\section*{Conduction offset of tensile silicon on relaxed Si$_{1-y}$Ge$_y$(001)}

\subsection*{Statement}

A coherent silicon layer lies on relaxed Si$_{1-y}$Ge$_y$(001), with $z$ along the growth direction $[001]$. Electron energies increase upwards, and strain is positive for extension. The in-plane strain is $\varepsilon_{xx}=\varepsilon_{yy}=e>0$, the shear components vanish, and the top surface is free of stress. Write
\begin{equation}
t=\varepsilon_{xx}+\varepsilon_{yy}+\varepsilon_{zz},\qquad q=\varepsilon_{zz}-\varepsilon_{xx}.
\label{tq}
\end{equation}

Let $E_{v,\mathrm{av}}$ be the mean energy of the three uppermost valence bands at $\Gamma$ in \emph{unstrained} silicon, $\Delta_0$ their spin-orbit splitting and $E_g$ the fundamental gap. To first order in strain, the conduction edge of the layer is
\begin{equation}
E_c^{\mathrm{Si}}=E_{v,\mathrm{av}}+\frac{\Delta_0}{3}+E_g+a_c\,t+\frac{2}{3}\Xi_u\,q,\qquad a_c=\Xi_d+\frac{\Xi_u}{3}.
\label{edge}
\end{equation}
Here $\Xi_d$ and $\Xi_u>0$ are the dilation and shear deformation potentials of the $\Delta$ valleys. The edge belongs to the two valleys along $\pm z$.

A prime marks relaxed Si$_{1-y}$Ge$_y$, and $\delta=E'_{v,\mathrm{av}}-E_{v,\mathrm{av}}$ is the difference of the two unstrained valence averages on the common scale. The electron well depth $W=E_c'-E_c^{\mathrm{Si}}$ is
\begin{equation}
W=\delta+\frac{\Delta_0'-\Delta_0}{3}+E_g'-E_g+\frac{2e}{3C_{11}}\left[\Xi_u(C_{11}+2C_{12})-3a_c(C_{11}-C_{12})\right].
\label{well}
\end{equation}
$W$ is a difference of bulk band edges and contains no confinement energy. If $W$ is positive, the conduction edge is lower in the silicon than in the alloy. The strain deepens the well if the square bracket is positive.

The alignment is staggered if $W>0$, if the valence edge of the alloy lies above that of the strained silicon, and if it also lies below $E_c^{\mathrm{Si}}$. With the valence deformation potentials $a_v$ (dilation) and $b$ (shear, $b<0$), the two valence edges are
\begin{equation}
E_v'=E_{v,\mathrm{av}}+\delta+\frac{\Delta_0'}{3},
\label{vsige}
\end{equation}
\begin{equation}
E_v^{\mathrm{Si}}=E_{v,\mathrm{av}}+a_v t-\frac{\Delta_0}{6}+\frac{s}{4}+\frac{1}{2}\sqrt{\Delta_0^2+\Delta_0 s+\frac{9}{4}s^2},\qquad s=2bq.
\label{vsi}
\end{equation}

\emph{Choice of reference.} The average of the strained layer is $E_{v,\mathrm{av}}+a_v t$. If a lineup $\delta_s$ is given relative to this strained average, then $\delta=\delta_s+a_v t$. Substituting this in (\ref{well}) changes the dilation term of $W$ from $-a_c t$ to $-(a_c-a_v)t$.

\subsection*{Values for Si on Si$_{0.8}$Ge$_{0.2}$}

The compiled values for silicon are:
\begin{itemize}
\item $E_g=1.12$ eV (300 K, Wing 2021);
\item $\Delta_0=0.044$ eV (300 K, Ioffe Institute NSM archive);
\item $C_{11}=165.64$ GPa and $C_{12}=63.94$ GPa (temperature not stated, Oses 2018).
\end{itemize}
The remaining parameters are assumed, so the offsets below are those of the model:
\begin{itemize}
\item strain $e=0.008$;
\item conduction deformation potentials $\Xi_d=1$ eV and $\Xi_u=9$ eV;
\item valence deformation potentials $a_v=2.5$ eV and $b=-2.2$ eV;
\item alloy data $\delta=0.14$ eV, $\Delta_0'=0.09$ eV and $E_g'=1.04$ eV.
\end{itemize}

These inputs give $a_c=4$ eV, $t=0.982$ \% and $q=-1.42$ \%. The contributions to the well depth are:

\begin{center}
\begin{tabular}{lr}
Term in $W$ & Value (meV)\\
\hline
Valence averages, $\delta$ & $140.0$\\
Spin-orbit, $(\Delta_0'-\Delta_0)/3$ & $15.3$\\
Gaps, $E_g'-E_g$ & $-80.0$\\
Dilation, $-a_c t$ & $-39.3$\\
Shear, $-2\Xi_u q/3$ & $85.1$\\
\hline
Well depth $W$ & $121.1$
\end{tabular}
\end{center}

The alloy valence edge lies 79.2 meV above that of the strained silicon. The separation $E_c^{\mathrm{Si}}-E_v'$ is 0.919 eV and positive. All three conditions hold, so the model alignment is staggered: electrons have their lower edge in the silicon, and holes have theirs in the alloy.

The plot below shows the two band edges across the interface for $e=0.008$ and the alloy data above, with energies measured from $E_{v,\mathrm{av}}$ and without band bending. Both edges step down from the alloy to the silicon, the conduction edge by 121.1 meV and the valence edge by 79.2 meV.

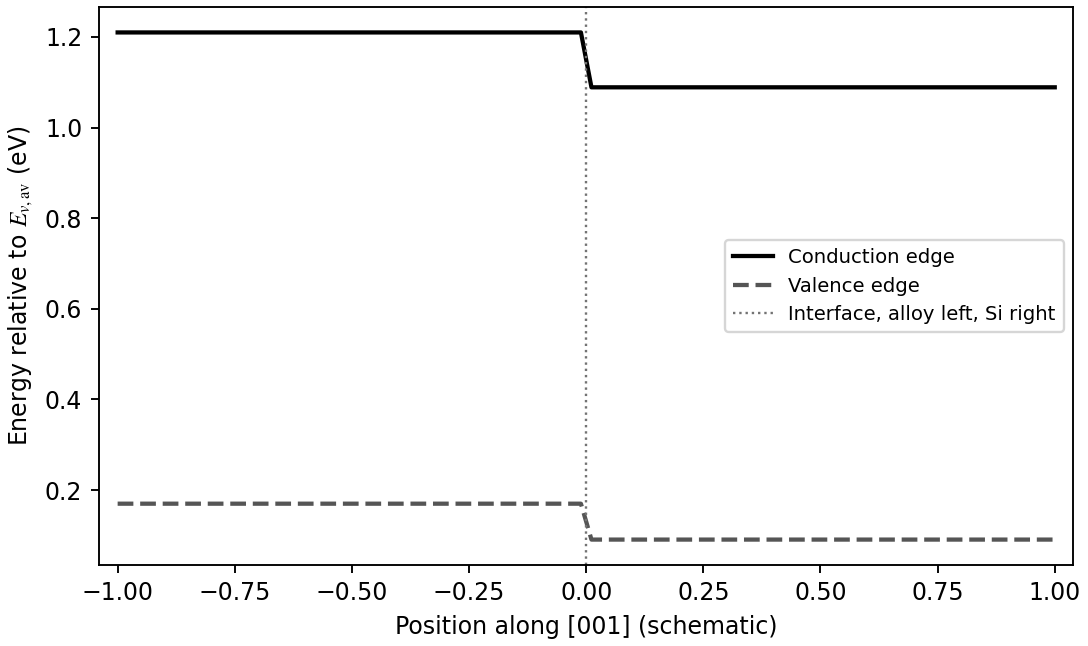

\subsection*{First derivation: the deformation tensor of one valley}

\emph{Unstrained edge.} At $\Gamma$, spin-orbit coupling leaves two of the three valence bands at the top and places the third lower by $\Delta_0$. Their mean therefore lies $\Delta_0/3$ below the top. The unstrained conduction edge is
\begin{equation}
E_{c0}=E_{v,\mathrm{av}}+\frac{\Delta_0}{3}+E_g.
\label{ec0}
\end{equation}

\emph{Strain.} For the given deformation, the elastic energy density is
\begin{equation}
u=\frac{C_{11}}{2}\left(2e^2+\varepsilon_{zz}^2\right)+C_{12}\left(e^2+2e\,\varepsilon_{zz}\right).
\label{energy}
\end{equation}
The free surface requires $\partial u/\partial\varepsilon_{zz}=C_{11}\varepsilon_{zz}+2C_{12}e=0$. Hence
\begin{equation}
\varepsilon_{zz}=-\frac{2C_{12}}{C_{11}}e,\qquad t=2e\left(1-\frac{C_{12}}{C_{11}}\right),\qquad q=-e\left(1+\frac{2C_{12}}{C_{11}}\right).
\label{strain}
\end{equation}

\emph{Valley shift.} Measure the wave vector in coordinates that follow the lattice. At the unstrained minimum the band energy is stationary in the wave vector. A displacement of the minimum proportional to strain thus changes its energy in second order. The first-order shift of the valley is then a linear form,
\begin{equation}
\delta E=\sum_{i,j}D_{ij}\varepsilon_{ij},
\label{tensor}
\end{equation}
with a symmetric tensor $D$. The state at the minimum is nondegenerate apart from spin. Strain is even under time reversal and inversion, so both spin states shift equally.

For a valley on the $z$ axis, $D$ is invariant under the fourfold operation about $z$. A quarter turn exchanges $D_{xx}$ and $D_{yy}$, so they are equal. It changes the sign of $D_{xy}$, which therefore vanishes. A half turn changes the signs of $D_{xz}$ and $D_{yz}$, which vanish as well. Two constants remain. With $D_{xx}=D_{yy}=\Xi_d$ and $D_{zz}=\Xi_d+\Xi_u$,
\begin{equation}
\delta E_z=\Xi_d\,t+\Xi_u\,\varepsilon_{zz}.
\label{valley}
\end{equation}

From (\ref{tq}) with $\varepsilon_{yy}=\varepsilon_{xx}$ one has $t=3\varepsilon_{zz}-2q$, that is, $\varepsilon_{zz}=t/3+2q/3$. Therefore
\begin{equation}
\delta E_z=\left(\Xi_d+\frac{\Xi_u}{3}\right)t+\frac{2}{3}\Xi_u q.
\label{shiftone}
\end{equation}

\emph{Lowest valley.} Relabelling the axes gives $\delta E_x=\delta E_y=\Xi_d t+\Xi_u e$ for the in-plane valleys. Thus $\delta E_z-\delta E_x=\Xi_u q$. Elastic stability gives $C_{11}>0$ and $C_{11}+2C_{12}>0$, so (\ref{strain}) yields $q<0$ for $e>0$. With $\Xi_u>0$, the valleys along $z$ are the lowest. Adding (\ref{shiftone}) to (\ref{ec0}) proves (\ref{edge}).

\emph{Offset.} The relaxed alloy has $E_c'=E_{v,\mathrm{av}}+\delta+\Delta_0'/3+E_g'$. Subtraction of (\ref{edge}) gives
\begin{equation}
W=\delta+\frac{\Delta_0'-\Delta_0}{3}+E_g'-E_g-a_c t-\frac{2}{3}\Xi_u q.
\label{short}
\end{equation}
Inserting $t$ and $q$ from (\ref{strain}) gives (\ref{well}).

\subsection*{Second derivation: superposed stresses and the valley mean}

This route treats the three valley pairs together and uses no single-valley tensor. Let $\delta E_x$, $\delta E_y$ and $\delta E_z$ be the first-order shifts of the pairs on the three cubic axes.

\emph{Mean of the valleys.} The threefold rotation about $[111]$ permutes the axes and the valley pairs cyclically. Their mean shift is thus unchanged when the strain components are permuted in the same way. A linear function of $\varepsilon_{xx}$, $\varepsilon_{yy}$ and $\varepsilon_{zz}$ with this property has three equal coefficients. Calling the common coefficient $a_c$,
\begin{equation}
\frac{\delta E_x+\delta E_y+\delta E_z}{3}=a_c t.
\label{mean}
\end{equation}
Under hydrostatic strain the crystal remains cubic and all pairs shift equally, so $a_c$ is the shift of the conduction edge per relative volume change.

\emph{Splitting.} Under tetragonal strain, $\delta E_x=\delta E_y$, and the splitting is linear in $t$ and $q$. At $q=0$ the strain is hydrostatic and the splitting vanishes for every $t$. Its coefficient of $t$ is therefore zero, and
\begin{equation}
\delta E_z-\delta E_x=\Xi_u q
\label{split}
\end{equation}
defines $\Xi_u$. Substituting $\delta E_x=\delta E_y=\delta E_z-\Xi_u q$ in (\ref{mean}) gives
\begin{equation}
\delta E_z=a_c t+\frac{2}{3}\Xi_u q.
\label{zpair}
\end{equation}

\emph{Two stresses.} The layer carries an in-plane stress $\sigma$ along $x$ and $y$ and none along $z$. This is the sum of a hydrostatic tension $\sigma$ and a uniaxial stress $-\sigma$ along $z$.

The hydrostatic part strains each axis by $\sigma/(C_{11}+2C_{12})$. It contributes
\begin{equation}
t_1=\frac{3\sigma}{C_{11}+2C_{12}},\qquad q_1=0.
\label{hydro}
\end{equation}

For the uniaxial part, with lateral strain $\varepsilon_\perp$ and axial strain $\varepsilon_\parallel$, Hooke's law reads
\begin{equation}
(C_{11}+C_{12})\varepsilon_\perp+C_{12}\varepsilon_\parallel=0,\qquad 2C_{12}\varepsilon_\perp+C_{11}\varepsilon_\parallel=-\sigma.
\label{hooke}
\end{equation}
Its solution is
\begin{equation}
\varepsilon_\perp=\frac{C_{12}\sigma}{(C_{11}-C_{12})(C_{11}+2C_{12})},\qquad
\varepsilon_\parallel=-\frac{(C_{11}+C_{12})\sigma}{(C_{11}-C_{12})(C_{11}+2C_{12})}.
\label{uni}
\end{equation}
It contributes
\begin{equation}
t_2=-\frac{\sigma}{C_{11}+2C_{12}},\qquad q_2=-\frac{\sigma}{C_{11}-C_{12}}.
\label{unitq}
\end{equation}

Applying (\ref{zpair}) to each part and adding gives the valley shift as a function of stress,
\begin{equation}
\delta E_z=\frac{2a_c\sigma}{C_{11}+2C_{12}}-\frac{2\Xi_u\sigma}{3(C_{11}-C_{12})}.
\label{stress}
\end{equation}

\emph{Stress set by the substrate.} The two in-plane strains must add up to $e$:
\begin{equation}
e=\frac{\sigma}{C_{11}+2C_{12}}+\varepsilon_\perp=\frac{C_{11}\sigma}{(C_{11}-C_{12})(C_{11}+2C_{12})}.
\label{match}
\end{equation}
Solving for $\sigma$ and inserting it in (\ref{stress}),
\begin{equation}
\delta E_z=\frac{2e}{3C_{11}}\left[3a_c(C_{11}-C_{12})-\Xi_u(C_{11}+2C_{12})\right].
\label{shifttwo}
\end{equation}

Elastic stability also gives $C_{11}>C_{12}$, so $e>0$ implies $\sigma>0$. Then $q=q_2<0$, and (\ref{split}) places the $z$ pair lowest. The strained edge is $E_{v,\mathrm{av}}+\Delta_0/3+E_g+\delta E_z$, because the unstrained top lies $\Delta_0/3$ above the valence mean and the gap is measured from that top. Subtracting this edge from $E_{v,\mathrm{av}}+\delta+\Delta_0'/3+E_g'$ reproduces (\ref{well}).

\subsection*{Proof of the valence edge}

The valence states at $\Gamma$ derive from three orbitals $X$, $Y$, $Z$. Strain moves their mean by $a_v t$. About this mean, tetragonal symmetry gives $X$ and $Y$ equal shifts. The parameter $b$ is defined by the shift $s=2bq$ of $Z$, and the zero sum then gives $-s/2$ for $X$ and $Y$.

Spin-orbit coupling is $(2\Delta_0/3)\,\mathbf{L}\cdot\mathbf{S}$, with orbital quantum number 1, spin $1/2$ and angular momenta in units of $\hbar$. The states with total projection $\pm 3/2$ contain $X$ and $Y$ alone and have the energy $\Delta_0/3-s/2$. For projection $1/2$, the orbital states with projections 0 (spin up) and 1 (spin down) give the matrix
\begin{equation}
\left(\begin{array}{cc} s & \sqrt{2}\,\Delta_0/3\\ \sqrt{2}\,\Delta_0/3 & -\Delta_0/3-s/2\end{array}\right).
\label{block}
\end{equation}
Its upper eigenvalue is
\begin{equation}
\lambda=-\frac{\Delta_0}{6}+\frac{s}{4}+\frac{1}{2}\sqrt{\Delta_0^2+\Delta_0 s+\frac{9}{4}s^2}.
\label{lambda}
\end{equation}
Projection $-1/2$ gives the same value by time reversal. Since $b<0$ and $q<0$, $s$ is positive. The root then exceeds $\Delta_0$, so $\lambda>\Delta_0/3+s/4>\Delta_0/3-s/2$. The valence edge is therefore $E_{v,\mathrm{av}}+a_v t+\lambda$, which is (\ref{vsi}).

\subsection*{What each route assumes}

\emph{First route.} The band minimum is a state on a cubic axis, nondegenerate apart from spin, whose energy can be expanded to first order in strain. The fourfold symmetry of that axis reduces its response to $\Xi_d$ and $\Xi_u$. The layer strain follows from a quadratic elastic energy and a free surface.

\emph{Second route.} Cubic symmetry permutes three equivalent valley pairs, and their shifts are linear in strain. The inputs are the volume coefficient $a_c$ of the edge and the splitting coefficient $\Xi_u$. The layer strain follows from Hooke's law and the superposition of stresses. Comparing (\ref{zpair}) with (\ref{shiftone}) identifies $a_c$ with $\Xi_d+\Xi_u/3$.

\emph{Both routes.} The silicon is coherent and the alloy relaxed. The $\Delta$ valleys remain the lowest conduction minima of the silicon. The gaps, valence averages and deformation potentials refer to one common energy scale, on which $\delta$ compares the unstrained solids. Electrostatic band bending is absent.